\section{Direct-detection sensitivity and the on-off keying quantum limit}

An on-off keyed receiver decides once per bit whether light arrived. Current noise sets the optical power that a p-i-n receiver needs. If every source of noise except the random arrival of photoelectrons is removed, a limit set by counting remains. Both results are derived here twice, first from probability densities and then from generating functions.

\subsection{Conventions and result}

Ones and zeros are equally likely and independent. The bit rate is $B$ and the slot length is $T_b=1/B$. A one carries the power $P_1$, averaged over its slot. A dark zero carries no light, so the mean power is $\bar P=P_1/2$.

The elementary charge $q$ is positive. A photodiode of quantum efficiency $\eta$ and unit gain has the responsivity
\begin{equation}
R=\frac{\eta q\lambda}{hc},
\label{resp}
\end{equation}
and its dark current is set to zero. The sampled current has mean $I_1$ and standard deviation $\sigma_1$ in a one, and $I_0$ and $\sigma_0$ in a zero, with $I_1>I_0$. The thermal noise current has standard deviation $\sigma_T$ in both. The noise bandwidth $\Delta f$ is one-sided and refers to a receiver response normalised to one at zero frequency.

A sample above the threshold $I_D$ is read as a one. The threshold is placed so that a one and a zero are misread with equal probability. The bit error ratio is then
\begin{equation}
\mathrm{BER}=\frac12\,\mathrm{erfc}\!\left(\frac{Q}{\sqrt2}\right),
\qquad
Q=\frac{I_1-I_0}{\sigma_1+\sigma_0}.
\label{ber}
\end{equation}
For dark zeros, the mean optical power that reaches a required $Q$ is
\begin{equation}
\bar P=\frac{Q}{R}\left(\sigma_T+qQ\,\Delta f\right).
\label{sens}
\end{equation}
For an ideal counter, let $N_1$ be the mean number of photoelectrons in a one. Then
\begin{equation}
\mathrm{BER}=\frac12\,e^{-N_1},
\qquad
N_1=\frac{\eta P_1T_b\lambda}{hc}.
\label{ql}
\end{equation}
The mean number per bit is $N_1/2$, because half of the bits are dark. At $\eta=1$ these numbers count incident photons as well as photoelectrons.

\subsection{Route 1: densities, threshold and empty intervals}

\subsubsection{Error ratio}

Take the sampled current as Gaussian in each of the two states. A one is misread when the sample falls below $I_D$:
\begin{equation}
p(0|1)=\int_{-\infty}^{I_D}
\frac{e^{-(I-I_1)^2/2\sigma_1^2}}{\sqrt{2\pi}\,\sigma_1}\,dI
=\frac12\,\mathrm{erfc}\!\left(\frac{I_1-I_D}{\sqrt2\,\sigma_1}\right).
\label{p01}
\end{equation}
The last step substitutes $x=(I_1-I)/(\sqrt2\,\sigma_1)$ and uses $\mathrm{erfc}(a)=(2/\sqrt\pi)\int_a^\infty e^{-x^2}dx$. A zero is misread when the sample lies above $I_D$, and the same substitution with $x=(I-I_0)/(\sqrt2\,\sigma_0)$ gives
\begin{equation}
p(1|0)=\frac12\,\mathrm{erfc}\!\left(\frac{I_D-I_0}{\sqrt2\,\sigma_0}\right).
\label{p10}
\end{equation}
Since erfc decreases strictly, the two errors are equal when their arguments are equal. Solving for the threshold gives
\begin{equation}
I_D=\frac{\sigma_0I_1+\sigma_1I_0}{\sigma_0+\sigma_1}.
\label{thr}
\end{equation}
Inserting this threshold into either argument gives
\begin{equation}
\frac{I_1-I_D}{\sigma_1}=\frac{I_D-I_0}{\sigma_0}
=\frac{I_1-I_0}{\sigma_1+\sigma_0}=Q.
\end{equation}
With equally likely bits, $\mathrm{BER}=[p(0|1)+p(1|0)]/2$. Both terms in the bracket are equal, which proves (\ref{ber}).

\subsubsection{Mean power}

For dark zeros, $I_0=0$ and $\sigma_0=\sigma_T$. The current in a one is $I_1=RP_1=2R\bar P$. By Schottky's law, independent arrivals at a constant mean rate give shot noise of one-sided spectral density $2qI_1$. Shot noise and thermal noise are independent, so their variances add:
\begin{equation}
\sigma_1^2=\sigma_T^2+2qI_1\Delta f=\sigma_T^2+4qR\bar P\,\Delta f.
\label{var1}
\end{equation}
The definition of $Q$ becomes $\sigma_1=2R\bar P/Q-\sigma_T$. Squaring it and inserting (\ref{var1}) gives
\begin{equation}
\frac{4R^2\bar P^2}{Q^2}-\frac{4R\bar P\sigma_T}{Q}
=4qR\bar P\,\Delta f.
\end{equation}
Since $\bar P>0$, division by $4R\bar P$ is allowed:
\begin{equation}
\frac{R\bar P}{Q^2}-\frac{\sigma_T}{Q}=q\,\Delta f.
\end{equation}
Multiplication by $Q^2/R$ yields (\ref{sens}). Squaring has added no false root, because the solution makes $2R\bar P/Q-\sigma_T=\sigma_T+2qQ\Delta f$, which is positive.

\subsubsection{Counting limit}

Now remove the thermal noise and count individual photoelectrons. Divide the slot of a one into intervals of length $\delta$. In interval $j$ a photoelectron appears with probability $r_j\delta$, up to terms of order $\delta^2$, where $r_j$ is the bounded mean rate. Arrivals in different intervals are independent, so the probability that the whole slot stays empty is
\begin{equation}
p(n=0|1)=\lim_{\delta\to0}\prod_j(1-r_j\delta)
=\exp\!\left(-\int_0^{T_b}r(t)\,dt\right)=e^{-N_1}.
\label{empty}
\end{equation}
The second equality follows from $\ln(1-r_j\delta)=-r_j\delta+O(\delta^2)$. There are $T_b/\delta$ intervals, so the sum of the corrections is of order $\delta$ and vanishes in the limit.

A dark zero produces no count. Any count therefore proves that a one was sent. An empty slot has probability 1 under a zero and $e^{-N_1}$ under a one, so reading it as a zero is the more probable choice. The remaining error is an empty one. Ones make up half of the bits, and (\ref{ql}) follows.

\subsection{Route 2: generating functions}

\subsubsection{One equation for the photoelectrons}

Let an electron that arrives at time $t$ add $q\,w(t)$ to the sampled current. The weight $w$ describes the receiver, is normalised by $\int w\,dt=1$, and vanishes outside the slot of the bit being decided. Let $M(s,t)$ be the mean of $\exp(s\sum_j q\,w(t_j))$ over all arrivals $t_j$ before $t$. In the next short time $dt$, an electron arrives with probability $r\,dt$ and multiplies the exponential by $e^{sqw(t)}$. Otherwise the exponential is unchanged. Hence
\begin{equation}
\frac{\partial M}{\partial t}=r(t)\left[e^{sqw(t)}-1\right]M.
\label{ode}
\end{equation}
Before the slot begins, $M=1$. Integration over the slot gives
\begin{equation}
\ln M(s)=\int r(t)\left[e^{sqw(t)}-1\right]dt.
\label{gen}
\end{equation}

\subsubsection{Mean and variance}

The coefficient of $s^n/n!$ in $\ln M$ is the cumulant $\kappa_n=q^n\int r\,w^n\,dt$. For a constant rate $r=I/q$, the first two are
\begin{equation}
\kappa_1=I,\qquad
\kappa_2=qI\int w^2\,dt=2qI\,\Delta f,\qquad
\Delta f=\frac12\int w^2\,dt.
\label{cum}
\end{equation}
By Parseval's theorem, this $\Delta f$ is the one-sided noise bandwidth of the response whose weight is $w$. The shot noise variance has thus been obtained without Schottky's law. Independent Gaussian thermal noise adds $s^2\sigma_T^2/2$ to the logarithm. Keep the terms up to $s^2$. The generating function of the sample in either state is then $\exp(sI+s^2\sigma^2/2)$, with $\sigma^2=\sigma_T^2+2qI\Delta f$.

\subsubsection{Error ratio from a contour integral}

Measure each sample $X$ from its mean towards the threshold, in units of its own standard deviation. This gives $y=(X-I_0)/\sigma_0$ in a zero and $y=(I_1-X)/\sigma_1$ in a one. In both states the mean of $e^{vy}$ is $e^{v^2/2}$. Equal errors require the threshold to lie at the same distance $Q$ in both scales, so $I_D-I_0=Q\sigma_0$ and $I_1-I_D=Q\sigma_1$. The sum of these two equations gives the definition of $Q$ in (\ref{ber}).

The unit step at $y=Q$ has the representation
\begin{equation}
\theta(y-Q)=\frac{1}{2\pi i}\int_{a-i\infty}^{a+i\infty}
\frac{e^{v(y-Q)}}{v}\,dv,\qquad a>0,\; y\neq Q.
\end{equation}
Its mean is the error probability
\begin{equation}
p(Q)=\frac{1}{2\pi i}\int_{a-i\infty}^{a+i\infty}
\frac{e^{v^2/2-vQ}}{v}\,dv.
\label{brom}
\end{equation}
Choose $a=Q$ and write $v=Q+iu$. The exponent becomes $-(Q^2+u^2)/2$. The imaginary part of $1/(Q+iu)$ is odd in $u$ and drops out, leaving
\begin{equation}
p(Q)=\frac{e^{-Q^2/2}}{2\pi}\int_{-\infty}^{\infty}
\frac{Q\,e^{-u^2/2}}{Q^2+u^2}\,du
\;\le\;\frac{e^{-Q^2/2}}{\sqrt{2\pi}\,Q}.
\label{real}
\end{equation}
The bound replaces $Q^2+u^2$ by $Q^2$ and shows that $p\to0$ as $Q\to\infty$. Differentiating (\ref{brom}) with respect to $Q$ cancels the denominator:
\begin{equation}
\frac{dp}{dQ}=-\frac{e^{-Q^2/2}}{2\pi}\int_{-\infty}^{\infty}e^{-u^2/2}\,du
=-\frac{e^{-Q^2/2}}{\sqrt{2\pi}}.
\end{equation}
Integration from $Q$ to infinity, where $p$ vanishes, gives $p=\frac12\mathrm{erfc}(Q/\sqrt2)$. Both errors have this value, and so does their average, the BER.

\subsubsection{Mean power without a quadratic equation}

For dark zeros, two relations connect the current and the noise:
\begin{equation}
I_1=Q(\sigma_1+\sigma_T),\qquad
(\sigma_1-\sigma_T)(\sigma_1+\sigma_T)=2qI_1\Delta f.
\end{equation}
Inserting the first into the second and dividing by $\sigma_1+\sigma_T$ gives
\begin{equation}
\sigma_1-\sigma_T=2qQ\,\Delta f.
\label{diff}
\end{equation}
A required $Q$ thus fixes the extra noise of a one, whatever the thermal noise is. Therefore $I_1=2Q(\sigma_T+qQ\Delta f)$, and $\bar P=I_1/(2R)$ is (\ref{sens}).

\subsubsection{Counting limit from the same equation}

To count electrons, give each arrival in the slot the factor $z$ in place of $e^{sqw}$. Equation (\ref{gen}) becomes
\begin{equation}
G(z)=\sum_{n=0}^{\infty}p(n|1)\,z^n=e^{N_1(z-1)}.
\end{equation}
At $z=0$ the sum reduces to its first term, so $p(0|1)=e^{-N_1}$. A dark zero has $N=0$ and $G(z)=1$, which means that it gives no counts. With the rule that an empty slot is read as a zero, half of $e^{-N_1}$ is the BER, as in (\ref{ql}).

\subsection{What each route assumes}

\textbf{Both routes} assume equally likely bits, dark zeros in (\ref{sens}) and (\ref{ql}), no dark current, unit gain, independent photoelectron arrivals, and no influence of neighbouring bits. The laser adds no intensity noise. For the current formulas, the light is constant during a one. The counting formula allows any pulse shape with the same $N_1$.

\textbf{Route 1} postulates Gaussian densities for the total current and takes the shot noise from Schottky's law. Its counting part uses independent short intervals and needs the probability of an empty slot, but not the full count distribution.

\textbf{Route 2} postulates Gaussian statistics for the thermal noise alone. The shot noise follows from the arrival equation, and the Gaussian form of the total enters when the cumulants from the third on are dropped. This step can be checked. For a weight that is constant over the slot, $w=1/T_b$ and $\Delta f=B/2$. Let $\sigma_e=\sigma_1T_b/q$ be the noise of a one in electrons. At the point $|s|=Q/\sigma_1$, where the contour crosses the real axis, the first dropped term has the magnitude
\begin{equation}
\epsilon_3=\frac{N_1Q^3}{6\,\sigma_e^3},
\label{eps}
\end{equation}
to be compared with the exponent $Q^2/2$ that is kept.

\textbf{The threshold} is a convention in both routes. The slope of the Gaussian BER with respect to the threshold, taken at $I_D$, is
\begin{equation}
\left.\frac{d\,\mathrm{BER}}{dI}\right|_{I_D}
=\frac{e^{-Q^2/2}}{2\sqrt{2\pi}}
\left(\frac1{\sigma_1}-\frac1{\sigma_0}\right).
\end{equation}
For $\sigma_1>\sigma_0$ it is negative, so a slightly higher threshold lowers the average error. Equation (\ref{ber}) is therefore an upper bound on the smallest BER of the Gaussian model.

\textbf{The two limits do not merge.} Setting $\sigma_T=0$ in (\ref{sens}) with $\Delta f=B/2$ gives $N_1=Q^2$, not the value from (\ref{ql}). In that case $\sigma_e=Q$ and $\epsilon_3=Q^2/6$, one third of the kept exponent. The Gaussian step has lost its justification there, and the counting formula has to be used.

\subsection{Numbers for a 10 Gb/s receiver}

Consider a model of an InGaAs p-i-n receiver at 1550 nm and 10 Gb/s, with a target BER of 10⁻⁹. The quantum efficiency is assumed to be 0.8. The thermal noise is that of an assumed load $R_L$ of 50 ohm at 300 K, followed by a noiseless amplifier. The weight is constant over the slot, so $\Delta f=B/2$. The Johnson--Nyquist law gives
\begin{equation}
\sigma_T=\sqrt{\frac{4k_BT\,\Delta f}{R_L}}.
\end{equation}

The responsivity is 1.00 A/W and $\sigma_T$ is 1.29 microamperes. The target requires $Q$ = 6.00. Equation (\ref{sens}) then gives a mean power of 7.75 microwatts, or -21.1 dBm. The shot term $qQ\Delta f$ is 0.37 percent of $\sigma_T$, so thermal noise sets the sensitivity of this model. The dropped term $\epsilon_3$ is 6.6 × 10⁻⁴, against a kept exponent of 18.0.

For ideal counting, (\ref{ql}) gives $N_1=-\ln(2\,\mathrm{BER})$ = 20.03 photoelectrons per one and 10.02 per bit. Rounding $N_1$ down to 20 gives a BER of 1.03 × 10⁻⁹, slightly above the target. The three cases compare as follows, with the power incident on the same photodiode.

\begin{center}
\begin{tabular}{lcc}
Case & Photoelectrons per bit & Mean power (nW) \\
\hline
Thermal and shot noise & 4840 & 7750 \\
Gaussian formula, $\sigma_T=0$ & 18.0 & 28.8 \\
Ideal counting & 10.0 & 16.0 \\
\end{tabular}
\end{center}

The model receiver needs 483 times the power of an ideal counter with the same quantum efficiency. With $\eta=1$, the counting limit per bit is the same number of incident photons.

Setting $\sigma_T=0$ in (\ref{sens}) is the limit approached towards the left of the figure, which shows the mean number of photoelectrons per bit against the thermal noise $\sigma_TT_b/q$ in electrons, at a fixed BER of 10⁻⁹ and with $\Delta f=B/2$. At the model receiver's 803 electrons, the full Gaussian result practically coincides with its thermal term. For small thermal noise it levels off towards 18.0 photoelectrons per bit and stays above the ideal counting limit of 10.0.

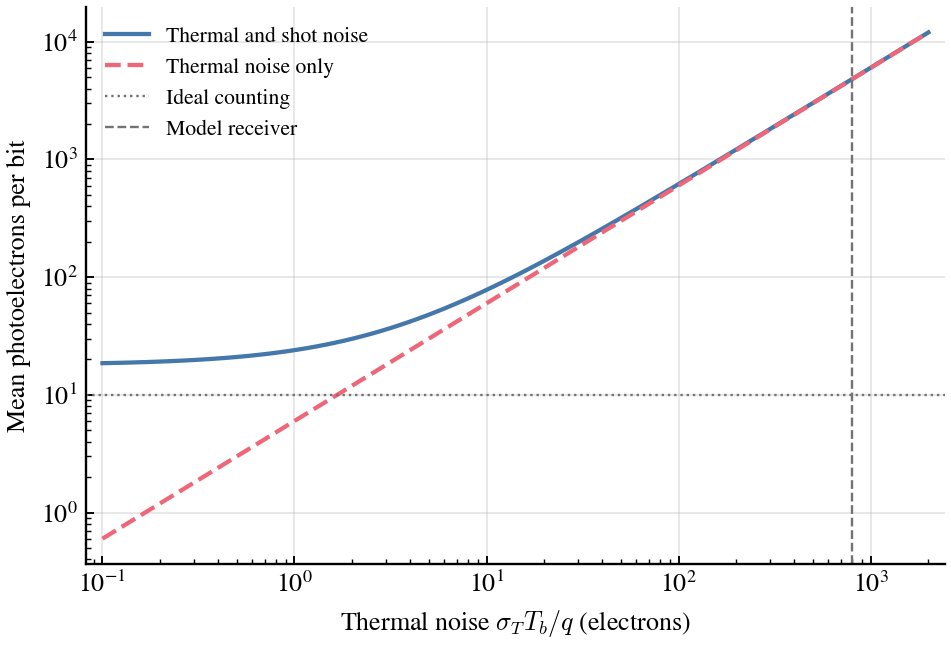

